**Residual baseband noise of a chopper amplifier**

**Statement**

An amplifier has the input-referred noise density S(f) = S₀(1 + f_k/|f|), where S₀ is the white level and f_k the knee frequency. It works between two synchronous ideal square-wave choppers of frequency f_c, and its bandwidth is wide. The noise density at the output, referred to the input and taken near zero frequency, is

S_y(0) = S₀ [1 + (7ζ(3)/π²) f_k/f_c],

with ζ(3) = Σ 1/n³ over n = 1, 2, 3, … The coefficient 7ζ(3)/π² equals 0.8526.

At a baseband frequency f = x f_c with |x| < 1, the coefficient is replaced by

G(x) = (8/π²) Σ 1/[n(n² − x²)], n = 1, 3, 5, …,

which satisfies G(0) = 7ζ(3)/π² and G(0) ≤ G(x) ≤ G(0)/(1 − x²).

**Conventions and premises**

Spectral densities are two-sided: the mean square of a noise voltage is the integral of its density over all f from −∞ to ∞. A one-sided density is twice as large at positive f, and the bracket in the result is the same for both.

1. The chopping function m(t) has period T = 1/f_c. It equals +1 during one half period and −1 during the other, with instantaneous transitions. Both choppers multiply by the same m(t).

2. The amplifier is linear, with a frequency-independent gain. All voltages are divided by this gain, so that they refer to the input.

3. The amplifier noise u(t) is added between the choppers. It is stationary, has zero mean and is independent of the chopping phase.

4. To keep the mean square of u finite, its density is specified as follows:
 - S(f) = S₀(1 + f_k/|f|) for f_L ≤ |f| ≤ B,
 - S(f) = S₀(1 + f_k/f_L) for |f| < f_L,
 - S(f) = 0 for |f| > B.

 Here f_L < f_c. Wide bandwidth means the limit B → ∞ at fixed f.

5. Chopped noise has a correlation function that varies periodically in time. Its density S_y is defined from the correlation function averaged over one chopping period.

**Proof**

*Step 1: what the choppers do to signal and noise.* Let x_s(t) be the source voltage. The first chopper delivers m x_s, the amplifier adds u, and the second chopper multiplies the sum by m:

m(m x_s + u) = m² x_s + m u = x_s + m u,

since m² = 1. The signal is restored, and the noise at the output is y(t) = m(t)u(t). The noise has been multiplied by the square wave once.

*Step 2: averaged correlation function.* Write R(τ) for the mean of u(t + τ)u(t), which does not depend on t. The mean of y(t + τ)y(t) is m(t + τ)m(t)R(τ). Averaging over t gives

R_y(τ) = M(τ)R(τ), M(τ) = (1/T) ∫₀ᵀ m(t + τ)m(t) dt.

Take 0 ≤ τ ≤ T/2. The factors m(t + τ) and m(t) differ in sign when a transition lies between t and t + τ. Each period has two transitions, and each accounts for a time τ. The product is therefore −1 for a total time 2τ and +1 for the remaining T − 2τ, so that

M(τ) = [(T − 2τ) − 2τ]/T = 1 − 4τ/T.

M is even and has period T. It is a triangular wave between +1 and −1.

*Step 3: Fourier coefficients of the triangular wave.* Write M(τ) = Σ a_n exp(i2πn f_c τ), summed over all integers n. Because M is even, the substitution s = τ/T gives

a_n = 2 ∫₀^{1/2} (1 − 4s) cos(2πns) ds.

For n = 0 the integral vanishes. For n ≠ 0, integrate by parts. The boundary term contains sin(2πns), which is zero at s = 0 and at s = 1/2. What remains is

a_n = (4/(πn)) ∫₀^{1/2} sin(2πns) ds = 2[1 − cos(πn)]/(π²n²).

Hence

a_n = 4/(π²n²) for odd n, and a_n = 0 for even n.

The coefficients are non-negative and their sum converges, so the series represents the continuous function M at every τ. At τ = 0 it gives

Σ a_n = M(0) = 1.

*Step 4: the output density is a sum of shifted copies.* The correlation function of u is R(τ) = ∫ S(ν) exp(i2πντ) dν. Inserting the series for M gives

R_y(τ) = Σ a_n ∫ S(ν) exp[i2π(ν + n f_c)τ] dν.

Set f = ν + n f_c in each term. Sum and integral may be interchanged because Σ a_n ∫ S(ν) dν is finite. Therefore

R_y(τ) = ∫ [Σ a_n S(f − n f_c)] exp(i2πfτ) df.

The bracket is the density belonging to R_y:

S_y(f) = Σ a_n S(f − n f_c), with the sum over positive and negative odd n.

Baseband noise thus comes from amplifier noise around the odd multiples of f_c. The coefficient a₀ is zero, so the amplifier's noise around zero frequency makes no contribution through an unshifted copy.

*Step 5: insert the amplifier density.* Let |f| ≤ f_c − f_L. For every odd n,

|f − n f_c| ≥ f_c − |f| ≥ f_L,

so no term samples the region below f_L, and the result does not depend on f_L. As B grows, further non-negative terms enter the sum, and the limit is the complete series:

S_y(f) = S₀ Σ a_n + S₀ f_k Σ a_n/|f − n f_c|.

The first sum equals 1. White noise therefore keeps its level: the square wave redistributes it in frequency, and the copies add up to the original density.

In the second sum put f = x f_c and combine the terms n and −n, for n > 0:

1/(n − x) + 1/(n + x) = 2n/(n² − x²).

With a_n = 4/(π²n²) this yields

S_y(f) = S₀ [1 + (f_k/f_c) G(x)], G(x) = (8/π²) Σ 1/[n(n² − x²)], n = 1, 3, 5, …

*Step 6: the value at zero frequency.* At x = 0 the sum is Σ 1/n³ over odd n. The even terms of ζ(3) are Σ 1/(2j)³ = ζ(3)/8, with j = 1, 2, 3, … Subtracting them leaves

Σ 1/n³ = (7/8)ζ(3) over odd n.

Hence G(0) = (8/π²)(7/8)ζ(3) = 7ζ(3)/π², which is the stated result.

*Step 7: bounds across the baseband.* For |x| < 1 and n ≥ 1,

n²(1 − x²) ≤ n² − x² ≤ n².

Taking reciprocals, dividing by n and summing gives G(0) ≤ G(x) ≤ G(0)/(1 − x²). This completes the proof.

**Closed form across the baseband**

The series for G can be summed with the digamma function ψ. For x ≠ 0, partial fractions give

1/[n(n² − x²)] = (1/(2x²)) [1/(n − x) + 1/(n + x) − 2/n].

Put n = 2j + 1 with j = 0, 1, 2, … and use

Σ [1/(j + a) − 1/(j + b)] = ψ(b) − ψ(a).

With a = (1 ∓ x)/2 and b = 1/2, and a factor 1/2 from the spacing of the odd integers, the result is

G(x) = (2/(π²x²)) [2ψ(1/2) − ψ((1 − x)/2) − ψ((1 + x)/2)].

**Consequences**

*Weight of the first images.* The terms n = ±1 contribute 8/π² to G(0). Their share of the residual 1/f contribution is 8/(7ζ(3)) = 0.951. The remaining share comes from the higher odd harmonics.

*Choice of chopping frequency.* If the residual 1/f contribution at zero frequency is to equal a fraction ε of S₀, then

f_c = (7ζ(3)/π²) f_k/ε.

For ε = 1/10 this requires f_c = 8.53 f_k.

*Comparison with the unchopped amplifier.* For f_L ≤ f ≤ f_c/2, the unchopped density contains the 1/f part S₀f_k/f, while the chopped one contains S₀(f_k/f_c)G(x). Their ratio, chopped to unchopped, is

xG(x) ≤ xG(0)/(1 − x²).

The right-hand side increases with x and reaches 2G(0)/3 = 0.568 at x = 1/2. It is below 1, so chopping lowers the density throughout this range.

*Rise towards the chopping frequency.* The first term of the series gives G(x) ≥ (8/π²)/(1 − x²). The density therefore rises as f approaches f_c, within the range |f| ≤ f_c − f_L used above.

*Noise after a low-pass filter.* Let a linear, time-invariant filter that passes |f| ≤ f_b, with f_b < f_c, follow the second chopper. Since m(t + T/2) = −m(t), the product m(t + τ)m(t) has period T/2 in t. The correlation function of y therefore oscillates in t at multiples of 2f_c. After the filter, the product of two noise voltages contains frequencies in t of magnitude at most 2f_b, which is less than 2f_c. The oscillating parts are absent, and the filtered noise has a correlation function independent of t. Its mean square is constant in time and follows from S_y directly.

**Finite noise bandwidth**

For finite B ≥ f_c, let N be the largest odd integer with N f_c ≤ B. The terms with odd n ≥ N + 2 are missing on both sides. At zero frequency the density is lower than the wide-band result by

D = S₀ Σ (8/(π²n²)) [1 + f_k/(n f_c)], n = N + 2, N + 4, …

The function 1/z² is convex, so 1/n² is less than half the integral of 1/z² from n − 1 to n + 1. These intervals join without gaps, and

Σ 1/n² < (1/2) ∫ dz/z² from N + 1 to ∞ = 1/[2(N + 1)].

In the remaining bracket, 1/n is at most 1/(N + 2). Therefore

D < S₀ · 4/[π²(N + 1)] · [1 + f_k/((N + 2)f_c)].

The bound tends to zero as N grows, which confirms the wide-band limit at zero frequency.

**Numerical illustration: silicon Hall-plate readout**

A silicon Hall plate supplies the source voltage x_s(t) to an amplifier chopped at f_c = 100 kHz. The calculation covers the amplifier noise; whatever voltage the plate delivers, including its own noise, belongs to x_s and passes unchanged by Step 1.

The model amplifier has an assumed two-sided white level S₀ = 50 nV²/Hz, an assumed knee f_k = 50 kHz and an assumed noise bandwidth B = 10 MHz. The 1/f law is assumed to hold down to at least 1 Hz. An ideal filter passes the band from f_a = 1 Hz to f_b = 1 kHz.

*Density near zero frequency.* With f_k/f_c = 0.500,

S_y(0)/S₀ = 1 + 0.8526 × 0.500 = 1.426,

and S_y(0) = 71.3 nV²/Hz.

*Effect of the finite noise bandwidth.* The largest odd harmonic inside B is N = 99. The bound above gives D/S₀ < 0.00407, so the wide-band formula is used below.

*Variation across the band.* At the upper edge x = f_b/f_c = 0.0100. By Step 7, G exceeds G(0) there by a relative amount of at most x²/(1 − x²) = 1.00 × 10⁻⁴. The density is therefore taken as constant at S_y(0).

At which frequencies does chopping lower the noise density of this amplifier? The plot compares the two-sided densities S_y(f) with chopping, in the wide-band limit, and S(f) without it, for S₀ = 50 nV²/Hz, f_k = 50 kHz and f_c = 100 kHz. The chopped density is flat and much the lower of the two throughout the filter band, but it rises towards f_c and exceeds the unchopped density above about 67 kHz.

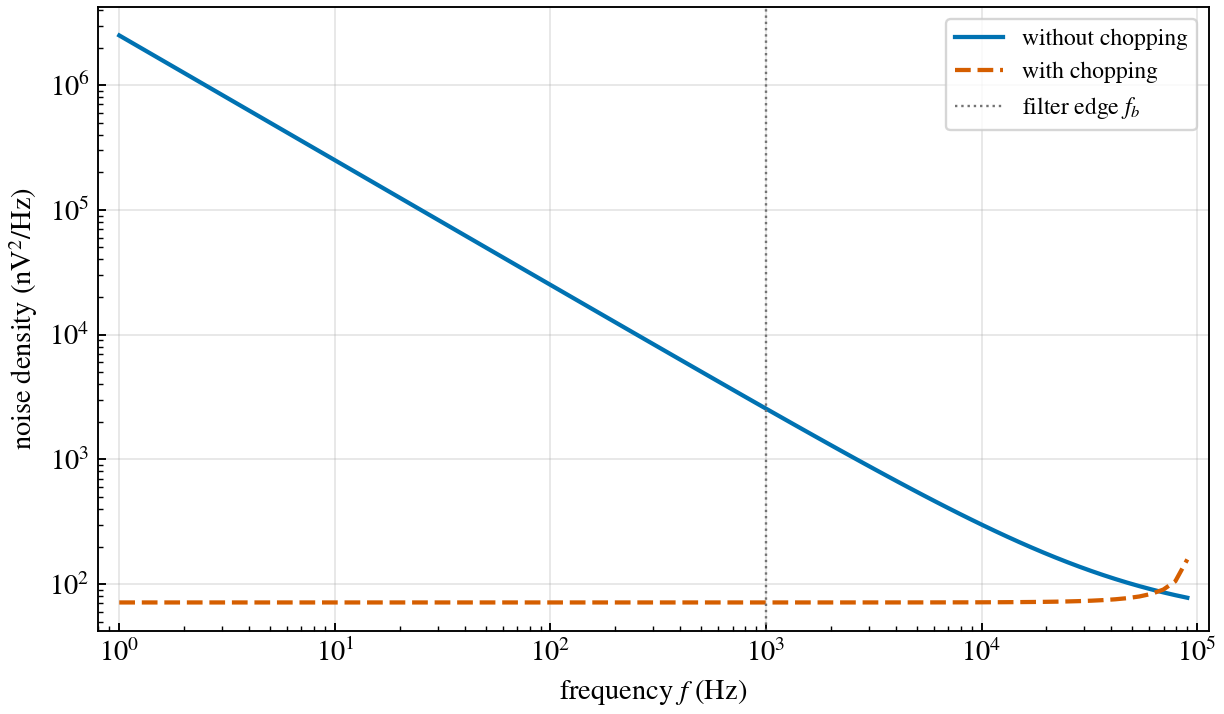

*Noise voltage with chopping.* Positive and negative frequencies contribute equally, so the root-mean-square noise is

v_ch = √[2S_y(0)(f_b − f_a)] = 377 nV.

*Noise voltage without chopping.* Integrating S₀(1 + f_k/f) over the same band gives

v_un = √{2S₀[f_b − f_a + f_k ln(f_b/f_a)]} = 5890 nV.

For this model amplifier, chopping reduces the root-mean-square noise in the band by a factor v_un/v_ch = 15.6. An assumed Hall voltage of 0.05 mV is 132 times the chopped amplifier noise and 8.50 times the unchopped noise.